Dear colleague,

An adsorbate enters the roughening of a strained layer at two places: it blocks the surface transport that builds a ripple, and it lowers the surface free energy that opposes the ripple. In the seven problems below I derive both effects, find the condition under which the first wins, and apply it to hydrogen on a model SiGe layer. The results hold under these premises.

- The layer is coherent with a thick substrate, free of dislocations and uniform in composition. Layer and substrate are elastically isotropic, with the same Young's modulus $E$ and Poisson ratio $\nu$.
- The surface free energy per unit area, $g$, is positive and independent of orientation and strain. The temperature $T$ is uniform.
- Atoms of the solid, each of volume $\Omega$, are redistributed by surface diffusion. Deposition advances the surface along its normal at a uniform speed $v$, and there is no etching or evaporation of the solid.
- The surface has $N$ independent adsorption sites per unit area, in equilibrium with the gas. Neither $N$ nor the binding to a site depends on strain, orientation or curvature.
- The ripple has a wave number $q$ and an amplitude $a$ smaller than the layer thickness, with $qa\ll1$. I keep terms of first order in $a$.

## Problem 1. The elastic energy along a ripple

The flat layer has the in-plane elastic strain $\varepsilon_{xx}=\varepsilon_{yy}=\varepsilon$ and a free surface. Let the solid now occupy $z<h(x)$, where $h=a\cos qx$ is measured from the mean surface. Find the change $\delta w$ of the elastic energy density at the surface.

**Solution.** In the flat layer $\sigma_{zz}=0$, and Hooke's law gives $\sigma_{xx}=\sigma_{yy}=\sigma=E\varepsilon/(1-\nu)$. Since layer and substrate have the same elastic constants, the extra stress caused by the ripple is that of a homogeneous half-space. Nothing depends on $y$, so the extra field is one of plane strain, $\delta\varepsilon_{yy}=0$, and derives from a biharmonic Airy function $\phi$:

$$\delta\sigma_{xx}=\partial_z^2\phi,\qquad \delta\sigma_{zz}=\partial_x^2\phi,\qquad \delta\sigma_{xz}=-\partial_x\partial_z\phi .$$

The solution that has the symmetry of the ripple and decays into the solid is $\phi=(A+Cz)\,e^{qz}\cos qx$.

To first order the outward normal has the components $(-h',1)$ in the $x$ and $z$ directions. The surface is therefore free of traction if $\delta\sigma_{zz}=0$ and $\delta\sigma_{xz}=\sigma h'$ at $z=0$. The first condition gives $A=0$. The second reads $Cq\sin qx=-\sigma aq\sin qx$ and gives $C=-\sigma a$. At the surface, then,

$$\delta\sigma_{xx}=-2\sigma qa\cos qx .$$

With $\delta\varepsilon_{yy}=0$ and $\delta\sigma_{zz}=0$, Hooke's law yields $\delta\sigma_{yy}=\nu\,\delta\sigma_{xx}$ and $\delta\varepsilon_{xx}=(1-\nu^2)\,\delta\sigma_{xx}/E$. The energy density changes by $\delta w=\sigma\,\delta\varepsilon_{xx}$, which is

$$\delta w=-Bqa\cos qx,\qquad B=\frac{2(1-\nu^2)\sigma^2}{E}=2E\varepsilon^2\,\frac{1+\nu}{1-\nu}. \tag{1}$$

Since $B>0$ for either sign of $\varepsilon$, the crests hold less elastic energy per unit volume than the troughs, in compression and in tension alike.

## Problem 2. The fastest ripple

Let the flux of atoms along the surface, per unit length of a line across it, be $j=-(DN/k_BT)\,\partial_x\mu$. Here $\mu$ is the chemical potential of an atom of the solid, $k_B$ is Boltzmann's constant, and the relation defines the effective diffusivity $D$. Find the growth rate $s$ in $a\propto e^{st}$ and its largest value.

**Solution.** Herring's relation, with the elastic energy included, is $\mu=\mathrm{const}+\Omega(w+g\kappa)$. The curvature $\kappa=-h''$ is positive on a crest. With equation (1), the part of $\mu$ that varies along the surface is

$$\delta\mu=\Omega\,(gq^2-Bq)\,a\cos qx .$$

Deposition raises the surface at the rate $v\sqrt{1+h'^2}$, which equals $v$ to first order, so it moves the mean surface and leaves $a$ unchanged. Conservation of atoms gives $\partial_th=-\Omega\,\partial_xj$, and hence

$$s(q)=Mq^3(B-gq),\qquad M=\frac{DN\Omega^2}{k_BT}. \tag{2}$$

Ripples with $q<B/g$ grow and those with $q>B/g$ decay. The derivative $ds/dq=Mq^2(3B-4gq)$ changes from positive to negative at $q_{\max}=3B/4g$. The fastest ripple thus has the wavelength and the rate

$$\lambda_{\max}=\frac{8\pi g}{3B},\qquad s_{\max}=\frac{MB}{4}\,q_{\max}^3=\frac{27}{256}\,\frac{MB^4}{g^3}. \tag{3}$$

The adsorbate does not appear in $B$, so it acts on $s_{\max}$ through the combination $M/g^3$.

## Problem 3. The surface free energy under a Langmuir layer

Each site is empty or holds one atom of a species $i$, hydrogen or chlorine, with the free energy $f_i$ relative to the empty site. The gas fixes the chemical potentials $\mu_i$. Express $g$ through its bare value $g_0$ and the total coverage $\theta$, and relate the coverage to the gas pressures.

**Solution.** When a ripple adds area, it adds sites, and these fill from the gas at fixed $\mu_i$. The work per unit of added area is therefore the surface grand potential, and this is the $g$ of equation (2). One site has the grand partition function

$$\xi=1+\sum_i b_i,\qquad b_i=\exp\frac{\mu_i-f_i}{k_BT}.$$

Species $i$ occupies the fraction $\theta_i=b_i/\xi$ of the sites, and the empty fraction is $1-\theta=1/\xi$, where $\theta=\sum_i\theta_i$. These fractions are the same on crests and in troughs, because $\mu_i$ and $f_i$ are. Each independent site adds $-k_BT\ln\xi$ to the grand potential, so that

$$g=g_0+Nk_BT\ln(1-\theta)=g_0\,[1+\beta\ln(1-\theta)],\qquad \beta=\frac{Nk_BT}{g_0}. \tag{4}$$

Differentiating $g=g_0-Nk_BT\ln\xi$ gives $\partial g/\partial\mu_i=-N\theta_i$, which is the Gibbs adsorption equation. The binding free energies have dropped out of equation (4): at equal total coverage, hydrogen, chlorine and any mixture of the two lower $g$ by the same amount.

For dissociative adsorption from ideal H$_2$ gas at the pressure $p$, equilibrium requires $\mu_{\mathrm H}=\tfrac12\mu_{\mathrm{H_2}}$. Then $b_{\mathrm H}=(p/p_0)^{1/2}$, where $p_0$ depends on temperature and is the pressure at which hydrogen by itself fills half of the sites. With no other adsorbate,

$$\frac{p}{p_0}=\left(\frac{\theta}{1-\theta}\right)^2. \tag{5}$$

If you supply chlorine as ideal HCl gas, $\mu_{\mathrm{Cl}}=\mu_{\mathrm{HCl}}-\tfrac12\mu_{\mathrm{H_2}}$ makes $b_{\mathrm{Cl}}$ proportional to $p_{\mathrm{HCl}}/p^{1/2}$, and equation (4) applies with the total coverage.

## Problem 4. Blocking against the loss of surface free energy

Suppose that a hop requires $n$ specified sites to be empty and is otherwise unaffected by the adsorbate. Find the ratio $R=s_{\max}/s_{\max,0}$ of the fastest rates on the covered and the bare surface, at equal temperature and strain. When does a low coverage slow the roughening? How can you obtain $\beta$ and $n$ separately from ripple data?

**Solution.** The sites are independent, so all $n$ are empty with the probability $(1-\theta)^n$. With $D_0$ and $M_0$ for the bare surface,

$$D=D_0(1-\theta)^n,\qquad M=M_0(1-\theta)^n .$$

From here on I take this law as the premise, with any real $n\ge0$ and the same $n$ for both species. Inserting it and equation (4) into equation (3) gives the central result,

$$\boxed{R=\frac{s_{\max}}{s_{\max,0}}=(1-\theta)^n\left[1+\frac{Nk_BT}{g_0}\ln(1-\theta)\right]^{-3}} \tag{6}$$

Each of the two rates is taken at its own fastest wavelength. The premise $g>0$ restricts the coverage to $\theta<1-e^{-1/\beta}$.

At low coverage the first factor is $1-n\theta+O(\theta^2)$ and the second is $1+3\beta\theta+O(\theta^2)$, so

$$R=1-(n-3\beta)\,\theta+O(\theta^2).$$

The first adsorbed atoms therefore slow the roughening if

$$n>3\beta=\frac{3Nk_BT}{g_0}, \tag{7}$$

and speed it up if $n<3\beta$. The factor 3 is the power of $q_{\max}$ in equation (3): a lower $g$ moves the fastest ripple to a larger wave number, and the rate rises as its cube.

To separate the two effects, note that equation (3) gives $\lambda_{\max}\propto g$ and $s_{\max}\lambda_{\max}^3=2\pi^3MB$. Hence

$$\frac{\lambda_{\max}}{\lambda_{\max,0}}=1+\beta\ln(1-\theta),\qquad \frac{s_{\max}\lambda_{\max}^3}{s_{\max,0}\lambda_{\max,0}^3}=(1-\theta)^n. \tag{8}$$

If you plot the first ratio against $\ln(1-\theta)$, the slope is $\beta$. The logarithm of the second ratio, plotted against the same variable, has the slope $n$.

## Problem 5. The whole range of coverage

Can a high coverage slow the roughening when condition (7) fails? When the condition holds, how small can $R$ become?

**Solution.** Put $u=-\ln(1-\theta)$, which increases with $\theta$ and lies in the range $0\le u<1/\beta$. Equation (6) becomes

$$\ln R=-nu-3\ln(1-\beta u), \tag{9}$$

with the derivatives

$$\frac{d\ln R}{du}=-n+\frac{3\beta}{1-\beta u},\qquad \frac{d^2\ln R}{du^2}=\frac{3\beta^2}{(1-\beta u)^2}>0 .$$

Thus $\ln R$ is strictly convex in $u$ and lies above its tangent at the origin:

$$\ln R>-(n-3\beta)\,u\qquad\text{for }u>0 .$$

If $n\le3\beta$, the right side is zero or positive, and $R>1$ at every nonzero coverage in the range. This settles the borderline case $n=3\beta$ as well. Together with Problem 4 it proves that some coverage slows the roughening if and only if condition (7) holds.

For $n>3\beta$ the first derivative vanishes at a single point, the minimum:

$$u_*=\frac1\beta-\frac3n,\qquad R_{\min}=\left(\frac{n}{3\beta}\right)^3\exp\left(3-\frac n\beta\right). \tag{10}$$

At this point $g=3Nk_BT/n$. Further adsorption therefore lowers the rate as long as $n>3Nk_BT/g$, which is condition (7) with the current $g$ in place of $g_0$. Beyond $u_*$ the ratio rises again, and it diverges as $g$ tends to zero. Every target value of $R$ between $R_{\min}$ and 1 is reached at one coverage on the falling branch $0<u<u_*$.

## Problem 6. Equal thickness instead of equal time

Let the adsorbate also slow the deposition, according to $v=v_0(1-\theta)^m$ with $m\ge0$. You add a thickness $L$ to the layer at constant coverage. When does the adsorbate reduce the amplification of the fastest ripple?

**Solution.** The deposition lasts for the time $L/v$. The rate in equation (2) does not depend on the thickness, so the fastest ripple is multiplied by $e^G$ with $G=s_{\max}L/v$. On the bare surface the exponent is $G_0=s_{\max,0}L/v_0$, and equation (6) gives

$$\frac{G}{G_0}=(1-\theta)^{n-m}\,[1+\beta\ln(1-\theta)]^{-3}. \tag{11}$$

This is equation (6) with $n-m$ in place of $n$. The tangent inequality of Problem 5 holds for an exponent of either sign, so some coverage reduces $G$ if and only if

$$n-m>3\beta. \tag{12}$$

When this holds, equation (10) with $n-m$ in place of $n$ locates the smallest $G$. For $m=n$ the blocking cancels, because the ripple is given a longer time in the same proportion as its transport is slowed. What remains is $G/G_0=(g_0/g)^3$, which exceeds 1 at nonzero coverage. If you keep $v$ fixed through the precursor supply while you set the coverage, the case $m=0$ applies.

## Problem 7. Hydrogen on SiGe

Take a layer of Si$_{1-c}$Ge$_c$ with $c$ = 0.5 on silicon, under hydrogen at 500 °C. I represent it by a model with the following assumed parameters, so all the numbers below belong to that model.

| Assumed parameter | Value |
|---|---|
| Compressive strain $\lvert\varepsilon\rvert$ | 0.02 |
| Young's modulus $E$ | 120 GPa |
| Poisson ratio $\nu$ | 0.25 |
| Atomic volume $\Omega$ | 0.02 nm³ |
| Bare surface free energy $g_0$ | 1.2 J/m² |
| Site density $N$ | 7 × 10¹⁴ cm⁻² |
| Bare diffusivity $D_0$ | 10⁻¹⁰ cm²/s |
| Blocking exponent $n$ | 2 |
| Half-coverage pressure $p_0$ | 10 Pa |
| Bare deposition speed $v_0$ | 0.1 nm/s |

(a) Does hydrogen slow the roughening? (b) How do the fastest wavelength and its rate change with coverage? (c) What hydrogen pressure brings the exponent down to $G_t$ = 1 for an added thickness $L$ = 30 nm, if $m=0$, $m=1$ or $m=n$?

**Solution.** (a) At $T$ = 773.15 K we have $Nk_BT$ = 0.0747 J/m². Hence $\beta$ = 0.0623, and the threshold in condition (7) is $3\beta$ = 0.187. The assumed $n$ exceeds it, so hydrogen slows the roughening, with the initial slope $dR/d\theta$ = −1.81. A single blocking site, $n=1$, would also satisfy the condition. To violate it with $n=1$, the bare surface free energy would have to be 0.224 J/m² or less.

(b) Equation (1) gives $B$ = 160 MPa. By equations (2) and (3), the fastest ripple on the bare surface has $\lambda_{\max,0}$ = 62.8 nm and $s_{\max,0}$ = 0.105 s⁻¹, so its amplitude grows by a factor $e$ in 9.53 s. Equations (4), (5), (6) and (8) then give the following values.

| $\theta$ | $p$ (Pa) | $g/g_0$ | $\lambda_{\max}$ (nm) | $(1-\theta)^n$ | $R$ |
|---|---|---|---|---|---|
| 0.1 | 0.123 | 0.993 | 62.4 | 0.810 | 0.826 |
| 0.5 | 10 | 0.957 | 60.1 | 0.250 | 0.285 |
| 0.9 | 810 | 0.857 | 53.8 | 0.0100 | 0.0159 |
| 0.99 | 98010 | 0.713 | 44.8 | 1.00 × 10⁻⁴ | 2.76 × 10⁻⁴ |

The last row has $u$ = 4.61, while equation (10) puts the minimum at $u_*$ = 14.6, so all four rows lie on the falling branch. At $\theta$ = 0.9, blocking divides the rate by 100, and the lower surface free energy multiplies it by 1.59. The net result is a roughening that is slower by a factor of 62.9, at a wavelength shorter by 14.3 percent.

(c) The linear theory gives the bare surface the exponent $G_0$ = 31.5, which is above the target. By equation (11), the required coverage solves

$$(n-m)\,u+3\ln(1-\beta u)=\ln\frac{G_0}{G_t}$$

on the falling branch, and equation (5) converts the root into the pressure $p=p_0(e^u-1)^2$.

For $m=0$ the root is $u$ = 1.92. You need $\theta$ = 0.853 and $p$ = 335 Pa, and the deposition takes 300 s. If you counted the blocking but left $g$ at $g_0$, you would set $nu=\ln(G_0/G_t)$ and choose $p$ = 213 Pa. At that pressure equation (11) gives $G$ = 1.41, and the target is missed.

For $m=1$ condition (12) still holds, and the root is $u$ = 4.41. You now need $\theta$ = 0.988 and $p$ = 66.5 kPa, and the deposition takes 2.48 × 10⁴ s.

For $m=n$ condition (12) fails, and no hydrogen pressure reaches the target. At the coverage that sufficed for $m=0$, the fastest ripple of the model still grows 31.5 times more slowly than on the bare surface, but the deposition lasts 46.1 times longer, and the exponent for the same added thickness rises from 31.5 to 46.1.

How much does a higher hydrogen pressure gain you in each case? The figure shows $G$ from equations (5) and (11) against $p$, for $L$ = 30 nm, $n$ = 2 and $\beta$ = 0.0623, together with the lower estimate for $m=0$ that counts the blocking but leaves $g$ at $g_0$. The curves start near $G_0$ = 31.5 and cross the target at 335 Pa for $m=0$ and at 66.5 kPa for $m=1$, while for $m=n$ only the loss of surface free energy remains and $G$ rises with the pressure.

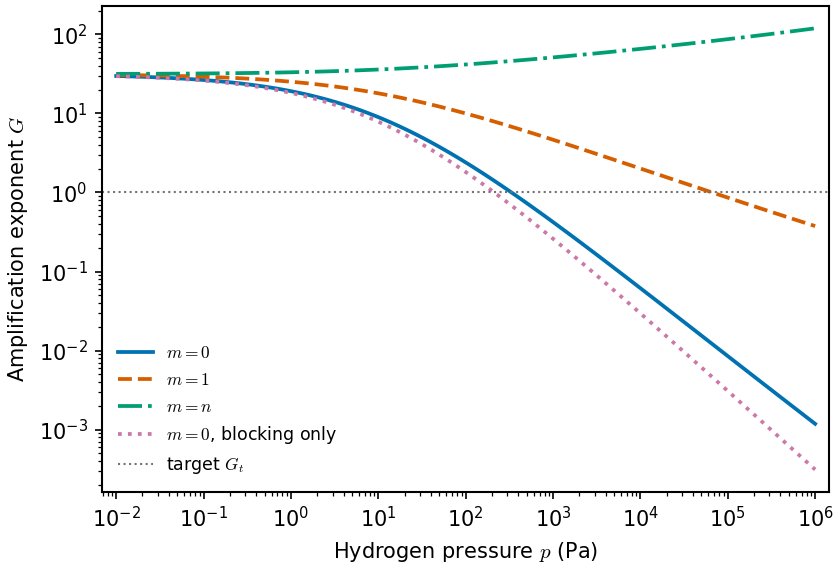

